\section*{High-density effective mass in $GW$: an inverted ratio}

Consider unpolarised jellium at zero temperature, in Hartree atomic units ($m=1$), with $k_F=1/(ar_s)$ and $a=[4/(9\pi)]^{1/3}=0.521$. The expansion parameter is $\lambda=1/(\pi k_F)=ar_s/\pi$. Let $W$ be the interaction $v=4\pi/q^2$ screened in the random-phase approximation, and let $\xi_k=(k^2-k_F^2)/2$. The quasiparticle energy is taken on shell, $E_k=\xi_k+\mathrm{Re}\,\Sigma(k,\xi_k)$, and $m^*$ is defined by $dE_k/dk=k_F/m^*$ at $k_F$.

\paragraph{A wrong attempt.}
The following argument contains one slip, and its result is wrong. Rotating the $GW$ frequency integral onto the imaginary axis gives a line term and a pole term, with $q=|\mathbf k-\mathbf p|$:
\begin{equation}
\begin{split}
\Sigma(k,\xi_k)={}&-\int\!\frac{d^3p}{(2\pi)^3}\int\!\frac{d\nu}{2\pi}\,
\frac{e^{i\nu0^+}W(q,i\nu)}{i\nu+\xi_k-\xi_p}\\
&+\int\!\frac{d^3p}{(2\pi)^3}\,[\theta(\xi_k-\xi_p)-\theta(-\xi_p)]\,W(q,\xi_k-\xi_p).
\end{split}
\end{equation}
After angular integration, the slope of the line term converges absolutely for $W=v$. Since $0<W(q,i\nu)/v\le1$, this replacement gives its leading order. The term then equals $-\int_{p<k}v\,d^3p/(2\pi)^3=-k/\pi$, with slope $-\lambda k_F$.

The pole term covers the shell between $k_F$ and $k$, so its slope at $k_F$ involves only the static $W$ on the Fermi surface. With $x=q/(2k_F)$ and $\mu=1-2x^2$ the cosine of the scattering angle, $W(q,0)=\pi/\{k_F^2[x^2+\lambda L(x)]\}$, where $L(x)=1+O(x^2)$ is the static Lindhard function. The slope is
\begin{equation}\label{eq:pole}
\frac{k_F^2}{4\pi^2}\int_{-1}^{1}W(q,0)\,d\mu
=\lambda k_F\int_0^1\frac{x\,dx}{x^2+\lambda L(x)}.
\end{equation}
Screening cuts off the logarithm at $x\sim\sqrt\lambda$, where $L\to1$ as $\lambda\to0$, so the last integral tends to $\tfrac12\ln(1+1/\lambda)$. Adding both slopes,
\begin{equation}\label{eq:delta}
\delta\equiv\frac1{k_F}\frac{d\,\mathrm{Re}\,\Sigma(k,\xi_k)}{dk}\bigg|_{k_F}
=-\frac\lambda2(\ln\lambda+2)+o(\lambda).
\end{equation}
Reading $\delta$ as the relative change of the mass gives
\begin{equation}\label{eq:wrong}
\frac{m^*}{m}=1+\delta\simeq1-\frac{ar_s}{2\pi}\left[\ln\frac{ar_s}{\pi}+2\right]
\qquad\text{(wrong)}.
\end{equation}

\paragraph{The symptom.}
Remove the screening by deleting $\lambda L$ from the denominator in \eqref{eq:pole}. In this Hartree--Fock limit $\delta\to+\infty$: the dispersion is vertical at $k_F$, and $m^*$ vanishes by its definition. Yet $m^*/m=1+\delta$ gives an infinite mass, which describes a flat dispersion.

\paragraph{The faulty line.}
Equation~\eqref{eq:delta} is correct. The slip is the first equality in \eqref{eq:wrong}: $1+\delta$ is the ratio of Fermi velocities, which is $m/m^*$.

\paragraph{The mended derivation.}
Differentiating $E_k$ gives $k_F/m^*=k_F(1+\delta)$, so $m^*/m=1-\delta+O(\delta^2)$. Because $\delta^2=O(\lambda^2\ln^2\lambda)=o(\lambda)$, to leading order as $r_s\to0$
\begin{equation}\label{eq:right}
\frac{m^*}{m}\simeq1+\frac{ar_s}{2\pi}\left[\ln\frac{ar_s}{\pi}+2\right]
=1+0.083\,r_s\,(\ln r_s+0.203).
\end{equation}
In this limit the quasiparticle is lighter than the free electron.

\paragraph{Size of the error.}
The slip reverses the sign of the correction. With $\delta$ truncated as in \eqref{eq:delta}, the wrong ratio minus the mended one is $2\delta$, a relative error of $2\delta/(1-\delta)$:
\begin{center}
\begin{tabular}{cccc}
\hline
$r_s$ & wrong, \eqref{eq:wrong} & mended, \eqref{eq:right} & error (\%)\\
\hline
0.1 & 1.017 & 0.983 & $3.5$\\
0.3 & 1.025 & 0.975 & $5.1$\\
0.5 & 1.020 & 0.980 & $4.1$\\
1 & 0.983 & 1.017 & $-3.3$\\
\hline
\end{tabular}
\end{center}
Over this range the difference is largest at $\ln\lambda=-3$, or $r_s=0.300$, where it equals $e^{-3}=0.0498$. The two truncated formulas cross at $\ln\lambda=-2$, or $r_s=0.816$, so a numerical comparison at that density would miss the slip.

The wrong and mended ratios are mirror images about the free-electron value $m^*/m=1$ when plotted against $r_s$, with $\delta$ truncated as in \eqref{eq:delta}. At $r_s=0.300$ the mended ratio has its minimum, 0.975, while the wrong one peaks at 1.025. Both return to $1$ at $r_s=0.816$, where the truncated $\delta$ changes sign.

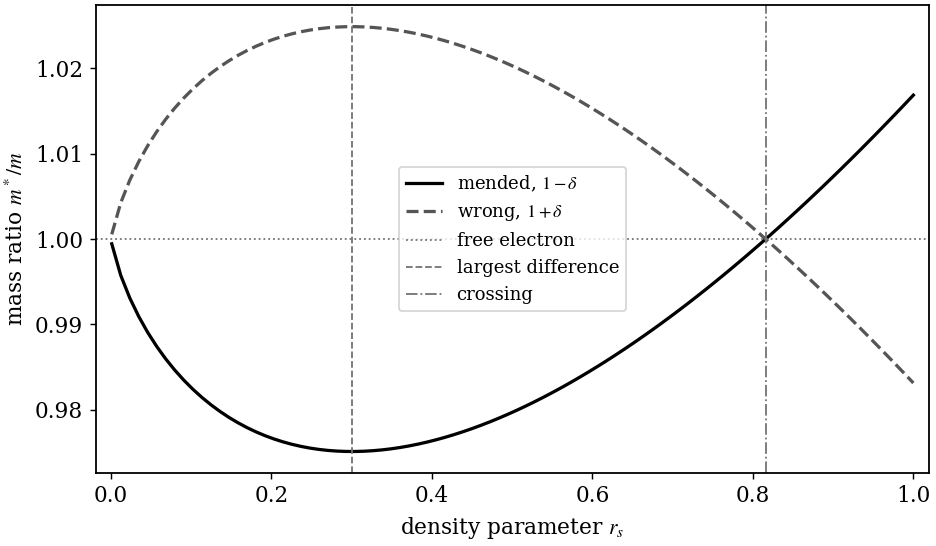

